\section*{Masses of three platinum patches from the frequency split of a fused silica ring}

\subsection*{Problem}

A thin circular ring of fused silica, of mass $M$ and radius $R$, vibrates freely in its own plane. The bare ring is perfect, so its two flexural modes of order $n=3$ share one frequency $f_0$. Three platinum patches of unknown masses $m_1,m_2,m_3$ are then deposited at the polar angles $p_1=0^\circ$, $p_2=75^\circ$ and $p_3=220^\circ$. The pair splits into a lower frequency $f_-$ and an upper frequency $f_+$, and a radial antinode of the lower mode is found at the angle $\psi$.

The readings below are made for the exercise and rounded as data are. Their errors are independent and have zero mean, and the standard uncertainties include the rounding. The patch angles are taken as free of error.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Reading & Standard uncertainty\\
\hline
Mass of the bare ring, $M$ & 5.00 mg & $\sigma_M=0.05$ mg\\
Bare frequency, $f_0$ & 24987.40 Hz & $\sigma_f=0.02$ Hz\\
Lower frequency, $f_-$ & 24981.76 Hz & $\sigma_f=0.02$ Hz\\
Upper frequency, $f_+$ & 24984.65 Hz & $\sigma_f=0.02$ Hz\\
Antinode of the lower mode, $\psi$ & $3.8^\circ$ & $\sigma_\psi=0.2^\circ$\\
\hline
\end{tabular}
\end{center}

Use the following model. The motion is linear and undamped. The centre line of the ring is inextensible, and shear deformation, rotary inertia and support forces are left out. The patches are point masses on the centre line and add no stiffness. Work to first order in $m_j/M$.

\begin{enumerate}
\item[(a)] Derive the two frequencies and the mode orientation for any set of patches and any $n\ge2$.
\item[(b)] Infer the three masses, and state when the data determine them.
\item[(c)] Derive their uncertainties and their covariance.
\item[(d)] Find the bias caused by an unnoticed change of the bare frequency between the two measurements.
\item[(e)] Specify a fourth patch that removes the split, and find the residual split to be expected from the errors of the data.
\item[(f)] Check the first-order treatment by including modes of other orders.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Frequencies and orientation}

Let $w(\theta,t)$ be the outward radial displacement and $v(\theta,t)$ the tangential displacement towards increasing $\theta$. All angles are counted in the same sense from the same origin, and they are in radians in the formulas. Inextensibility means $w+\partial v/\partial\theta=0$, so a motion of order $n$ has the form
\begin{equation}
w=x_1\cos n\theta+x_2\sin n\theta,\qquad
v=\frac{x_2\cos n\theta-x_1\sin n\theta}{n},
\label{eq:shape}
\end{equation}
with two amplitudes $x_1(t)$ and $x_2(t)$. With the bending stiffness $B$, the potential and kinetic energies of the bare ring are
\begin{equation}
U=\frac{B}{2R^3}\int_0^{2\pi}\Big(w+\frac{\partial^2w}{\partial\theta^2}\Big)^2d\theta
=\frac{K_n}{2}\,(x_1^2+x_2^2),\qquad K_n=\frac{\pi B\,(n^2-1)^2}{R^3},
\end{equation}
\begin{equation}
E_{\mathrm{ring}}=\frac{M}{4\pi}\int_0^{2\pi}(\dot w^2+\dot v^2)\,d\theta
=\frac{M_n}{2}\,(\dot x_1^2+\dot x_2^2),\qquad M_n=\frac M2\Big(1+\frac1{n^2}\Big).
\end{equation}
Both amplitudes therefore oscillate at the frequency given by
\begin{equation}
(2\pi f_0)^2=\frac{K_n}{M_n}=\frac{2\pi B}{MR^3}\,\frac{n^2(n^2-1)^2}{n^2+1}.
\label{eq:bare}
\end{equation}
This frequency increases with $n$, and the rigid motions have zero frequency, so the pair is separated from all other modes. By perturbation theory for a degenerate eigenvalue, the first-order shifts then follow from the kinetic energy of the patches restricted to the pair \eqref{eq:shape}.

A patch at $p_j$ moves both radially and tangentially. Inserting \eqref{eq:shape} and using the double-angle formulas gives its kinetic energy,
\begin{equation}
E_j=\frac{M_n}{2}\,\frac{m_j}{M}\Big\{\dot x_1^2+\dot x_2^2
+\kappa\big[(\dot x_1^2-\dot x_2^2)\cos2np_j+2\dot x_1\dot x_2\sin2np_j\big]\Big\},
\qquad \kappa=\frac{n^2-1}{n^2+1}.
\end{equation}
The sum over the patches contains them through their total mass $Q$ and their complex imbalance $S$,
\begin{equation}
Q=\sum_j m_j,\qquad S=\sum_j m_je^{2inp_j}=De^{2in\psi},\qquad D=|S|.
\label{eq:moments}
\end{equation}
Here $\psi$ is defined by the phase of $S$; it is identified with the measured angle below. The stiffness matrix of the pair remains $K_n$ times the unit matrix, while the mass matrix becomes
\begin{equation}
M_n\left[\Big(1+\frac QM\Big)\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\frac{\kappa D}{M}\begin{pmatrix}\cos2n\psi&\sin2n\psi\\ \sin2n\psi&-\cos2n\psi\end{pmatrix}\right].
\end{equation}
The last matrix has the eigenvalue $+1$ for the vector $(\cos n\psi,\sin n\psi)$ and $-1$ for the vector perpendicular to it. The first vector gives $w\propto\cos n(\theta-\psi)$ and has the larger modal mass. It is thus the lower mode, and its radial antinodes lie at $\psi$ modulo $\pi/n$, as in the problem. The frequencies are $f_\mp=f_0[1+(Q\pm\kappa D)/M]^{-1/2}$, or, to first order,
\begin{equation}
f_\mp=f_0\Big(1-\frac{Q\pm\kappa D}{2M}\Big).
\label{eq:freq}
\end{equation}
With the mean $\bar f=(f_++f_-)/2$ and the split $\Delta f=f_+-f_-$, the result is
\begin{equation}
\frac{f_0-\bar f}{f_0}=\frac{Q}{2M},\qquad
\frac{\Delta f}{f_0}=\frac{n^2-1}{n^2+1}\,\frac{\big|\sum_j m_je^{2inp_j}\big|}{M}.
\label{eq:split}
\end{equation}
For $n=3$, $\kappa=4/5$. The stiffness and the radius have been eliminated in favour of $f_0$, so the inversion requires no material constant of silica or platinum.

\subsubsection*{(b) Inversion}

The readings give $f_0-\bar f=4.195$ Hz and $\Delta f=2.89$ Hz. From \eqref{eq:split},
\begin{equation}
Q=2M\,\frac{f_0-\bar f}{f_0}=1.679\ \mu\mathrm g,\qquad
D=\frac{M\,\Delta f}{\kappa f_0}=0.723\ \mu\mathrm g.
\label{eq:QD}
\end{equation}
The expansion parameter $Q/M$ is 336 ppm.

With $Q$, $D$ and $\psi$ known, \eqref{eq:moments} is a set of three real linear equations for the masses. Its determinant is
\begin{equation}
\begin{vmatrix}1&1&1\\ \cos2np_1&\cos2np_2&\cos2np_3\\ \sin2np_1&\sin2np_2&\sin2np_3\end{vmatrix}
=4\sin n(p_2-p_1)\,\sin n(p_3-p_2)\,\sin n(p_3-p_1).
\end{equation}
The solution is unique provided that no two patches are separated by a multiple of $\pi/n$. Two patches with such a separation have the same phase factor, and the data then cannot fix the difference of their masses. In particular, three patches equally spaced around the ring could not be weighed separately with $n=3$. For the given angles the determinant is 2.37, so the masses are determined.

To solve for $m_j$, let $k$ and $l$ label the other two patches and use the identity
\begin{equation}
2\sin n(p-p_k)\,\sin n(p-p_l)=\cos n(p_k-p_l)-\cos n(2p-p_k-p_l).
\end{equation}
Evaluate it at each patch, multiply by the mass of that patch and add the three equations. The left side vanishes at $p_k$ and $p_l$, which leaves $m_jN_j$ with
\begin{equation}
N_j=2\sin n(p_j-p_k)\,\sin n(p_j-p_l).
\end{equation}
The right side becomes $Q\cos n(p_k-p_l)-\mathrm{Re}\,[Se^{-in(p_k+p_l)}]$. Hence
\begin{equation}
m_j=a_jQ+b_jD,\qquad
a_j=\frac{\cos n(p_k-p_l)}{N_j},\qquad
b_j=-\frac{\cos n(2\psi-p_k-p_l)}{N_j}.
\label{eq:inverse}
\end{equation}
Replacing $\psi$ by $\psi+\pi/n$ leaves this unchanged, so it does not matter which antinode of the lower mode was read. Part (c) also needs the derivative
\begin{equation}
c_j=\frac{\partial b_j}{\partial\psi}=\frac{2n\sin n(2\psi-p_k-p_l)}{N_j}.
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $a_j$ & $b_j$ & $c_j$ (per radian) & $m_j$ ($\mu$g)\\
\hline
1 & $0.211$ & $0.645$ & $-3.00$ & 0.821\\
2 & $0.366$ & $-0.092$ & $4.36$ & 0.548\\
3 & $0.423$ & $-0.553$ & $-1.36$ & 0.310\\
\hline
\end{tabular}
\end{center}

All three masses are positive, as deposited patches require. Since \eqref{eq:inverse} satisfies \eqref{eq:moments} for arbitrary $Q$, $D$ and $\psi$, the coefficients obey the sum rules
\begin{equation}
\sum_ja_j=1,\qquad \sum_jb_j=\sum_jc_j=0,\qquad \sum_ja_je^{2inp_j}=0.
\label{eq:sums}
\end{equation}

\subsubsection*{(c) Propagation of the errors}

Let $\delta$ denote the error of a quantity, and keep terms linear in the errors. Differentiating \eqref{eq:QD} gives
\begin{equation}
\delta Q=\eta_Q+Q\,\frac{\delta M}{M},\qquad \delta D=\eta_D+D\,\frac{\delta M}{M},
\end{equation}
where the parts due to the frequency readings are
\begin{equation}
\eta_Q=\frac{2M}{f_0}\Big(\delta f_0-\frac{\delta f_++\delta f_-}{2}\Big),\qquad
\eta_D=\frac{M}{\kappa f_0}\,(\delta f_+-\delta f_-).
\end{equation}
In $\eta_Q$ the factor $\bar f/f_0=1-Q/2M$ multiplying $\delta f_0$ has been replaced by 1. In $\eta_D$ the term $-D\,\delta f_0/f_0$ has been dropped, its coefficient being $\kappa D/M$ times those retained. Both steps are consistent with working to leading order in $m_j/M$.

The variance of the bracket in $\eta_Q$ is $(1+\tfrac14+\tfrac14)\sigma_f^2$, and that of the bracket in $\eta_D$ is $2\sigma_f^2$. The standard deviations of $\eta_Q$ and $\eta_D$ are therefore
\begin{equation}
s_Q=\sqrt6\,\frac{M\sigma_f}{f_0}=9.8\ \mathrm{ng},\qquad
s_D=\frac{\sqrt2}{\kappa}\,\frac{M\sigma_f}{f_0}=7.1\ \mathrm{ng}.
\label{eq:sQD}
\end{equation}
The covariance of $\delta f_++\delta f_-$ and $\delta f_+-\delta f_-$ is the difference of the two variances, which is zero here. Thus $\eta_Q$ and $\eta_D$ are uncorrelated, and \eqref{eq:inverse} gives the error of each mass as a sum of four uncorrelated terms:
\begin{equation}
\delta m_j=a_j\eta_Q+b_j\eta_D+c_jD\,\delta\psi+m_j\frac{\delta M}{M}.
\end{equation}
Multiplying two such sums and averaging yields, for any $j$ and $k$,
\begin{equation}
\mathrm{Cov}(m_j,m_k)=a_ja_ks_Q^2+b_jb_ks_D^2+c_jc_kD^2\sigma_\psi^2+m_jm_k\frac{\sigma_M^2}{M^2}.
\label{eq:cov}
\end{equation}
The standard uncertainty $\sigma_j$ of $m_j$ is the square root of the diagonal element. The table lists its four contributions, which add in quadrature; all entries are in ng.

\begin{center}
\begin{tabular}{cccccc}
\hline
$j$ & $|a_j|s_Q$ & $|b_j|s_D$ & $|c_j|D\sigma_\psi$ & $m_j\sigma_M/M$ & $\sigma_j$\\
\hline
1 & 2.1 & 4.6 & 7.6 & 8.2 & 12.2\\
2 & 3.6 & 0.6 & 11.0 & 5.5 & 12.8\\
3 & 4.1 & 3.9 & 3.4 & 3.1 & 7.3\\
\hline
\end{tabular}
\end{center}

The inferred masses are
\begin{equation}
\begin{aligned}
m_1&=(0.821\pm0.012)\ \mu\mathrm g,\\
m_2&=(0.548\pm0.013)\ \mu\mathrm g,\\
m_3&=(0.310\pm0.007)\ \mu\mathrm g.
\end{aligned}
\end{equation}
For $m_2$ the largest contribution comes from the antinode angle, an error of which turns $S$ by $2n\,\delta\psi$. The errors of the masses are correlated: \eqref{eq:cov} gives the correlation coefficient $-0.22$ for $m_1$ and $m_2$. The uncertainty of the total mass therefore requires the sum of \eqref{eq:cov} over both indexes. By \eqref{eq:sums} the terms in $b_j$ and $c_j$ cancel in that sum, leaving the uncertainty $[s_Q^2+(Q\sigma_M/M)^2]^{1/2}=19.4$ ng. The error of $M$ scales all masses alike and drops out of their ratios.

\subsubsection*{(d) A change of the bare frequency}

Suppose that the bare frequency has become $f_0(1+\varepsilon)$ when the loaded ring is measured, while the evaluation still uses $f_0$. By \eqref{eq:QD}, the inferred $Q$ then differs from the true one by $-2M\varepsilon$ to leading order. The inferred $D$ changes by $\varepsilon D$, which is of higher order because it contains both $\varepsilon$ and $D/M$. The inferred masses minus the true ones are
\begin{equation}
\delta m_j^{\mathrm{bias}}=-2M\varepsilon\,a_j.
\end{equation}
For an assumed $\varepsilon=10$ ppm these biases are $-21.1$ ng, $-36.6$ ng and $-42.3$ ng. The magnitude of the last is 5.8 times $\sigma_3$. The readings cannot reveal the bias, because the three masses already fit the three quantities $Q$, $D$ and $\psi$ with no equation to spare.

The sum of the squared biases is proportional to $\sum_ja_j^2$. Since $\sum_ja_j=1$, the Cauchy--Schwarz inequality gives $\sum_ja_j^2\ge1/3$, with equality when every $a_j$ is $1/3$. By the last rule in \eqref{eq:sums}, the three phase factors must then add to zero. For $n=3$ the angles $0$, $\pi/9$ and $2\pi/9$, each taken modulo $\pi/3$, attain this minimum. The given angles have $\sum_ja_j^2=0.357$.

\subsubsection*{(e) Removing the split}

By \eqref{eq:split}, the split vanishes to first order if a fourth patch satisfies $m_4e^{2inp_4}=-S$. This requires
\begin{equation}
m_4=D=0.723\ \mu\mathrm g,\qquad
p_4=\psi+\frac{\pi}{2n}=33.8^\circ\quad\text{modulo }\frac{\pi}{n}.
\end{equation}
The patch thus goes on a radial antinode of the upper mode. Neither $m_4$ nor $p_4$ depends on $Q$, so the bias of part (d) does not affect them at leading order. The total added mass becomes $Q+D$, and both modes move to the frequency $\bar f-f_0D/2M=24981.40$ Hz.

Let the fourth patch be deposited with the computed mass at the computed angle. The remaining imbalance is then the negative of the error of the inferred $S$,
\begin{equation}
-\delta S=-(\delta D+2inD\,\delta\psi)\,e^{2in\psi},
\end{equation}
and the remaining split is $\kappa f_0|\delta S|/M$. The mean of $|\delta S|^2$ is $s_D^2+(D\sigma_M/M)^2+(2nD\sigma_\psi)^2$. With \eqref{eq:QD} and \eqref{eq:sQD}, the root-mean-square residual split is
\begin{equation}
\Delta f_{\mathrm{rms}}=\Big[2\sigma_f^2+\Big(\Delta f\,\frac{\sigma_M}{M}\Big)^2+(2n\,\Delta f\,\sigma_\psi)^2\Big]^{1/2}=0.073\ \mathrm{Hz}.
\end{equation}
The frequency readings, the ring mass and the antinode angle contribute 0.028 Hz, 0.029 Hz and 0.061 Hz in quadrature. The angle is the largest source of error, and the expected residual is 2.5 per cent of the original split.

\subsubsection*{(f) Check with modes of other orders}

Apply the Rayleigh--Ritz method with 17 shapes: the rigid rotation $(w,v)=(0,1)$ and the pairs $(\nu\cos\nu\theta,-\sin\nu\theta)$ and $(\nu\sin\nu\theta,\cos\nu\theta)$ for $\nu=1,\dots,8$. The pair $\nu=1$ describes the rigid translations. For the bare ring the energy integrals of part (a) give diagonal matrices. The masses are $M(\nu^2+1)/2$ and the stiffnesses are $\pi B\nu^2(\nu^2-1)^2/R^3$, while the rotation has mass $M$ and zero stiffness. The ratio $B/R^3$ is fixed by $f_0$ through \eqref{eq:bare}.

The three patches add
\begin{equation}
\sum_jm_j\big[w_\alpha(p_j)\,w_\beta(p_j)+v_\alpha(p_j)\,v_\beta(p_j)\big]
\end{equation}
to the element of the mass matrix between the shapes $\alpha$ and $\beta$. With the masses of part (b), the first-order formula \eqref{eq:freq} reproduces the readings by construction. Any departure of the Ritz frequencies from the readings therefore measures the higher-order terms within this basis. Numerical solution of the generalised eigenvalue problem gives departures of magnitude 0.0042 Hz for the lower mode and 0.0005 Hz for the upper mode. Both are smaller than the uncertainty $\sigma_f=0.02$ Hz of a single reading, so the masses inferred at first order also fit the data in the enlarged model.

The Ritz frequencies are compared with the first-order formula \eqref{eq:freq} in the figure, which shows the magnitude of their difference when all three masses are multiplied by a common factor $\lambda$, with $M$, $f_0$ and the patch angles fixed. Both departures grow nearly as $\lambda^2$, as expected of second-order terms. That of the lower mode is the larger and reaches $\sigma_f$ at $\lambda\approx2.2$, which corresponds to a total patch mass of about 3.6 $\mu$g.

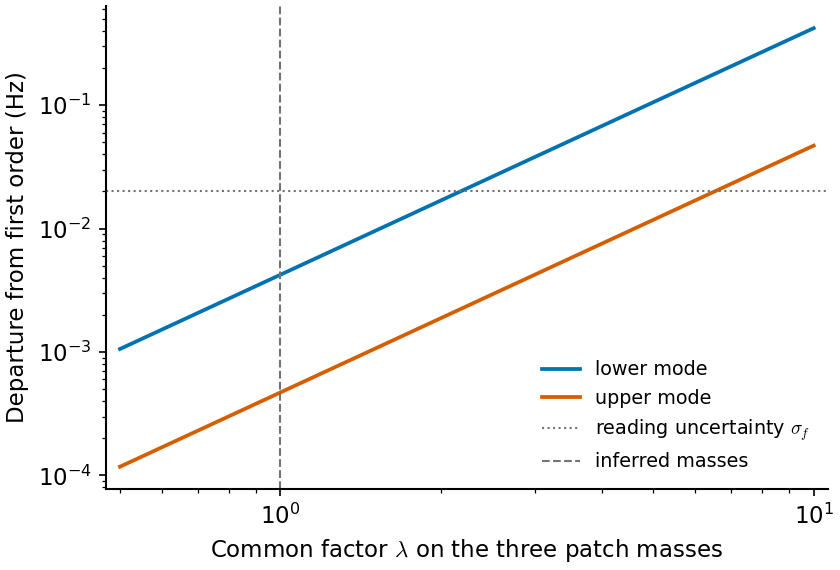

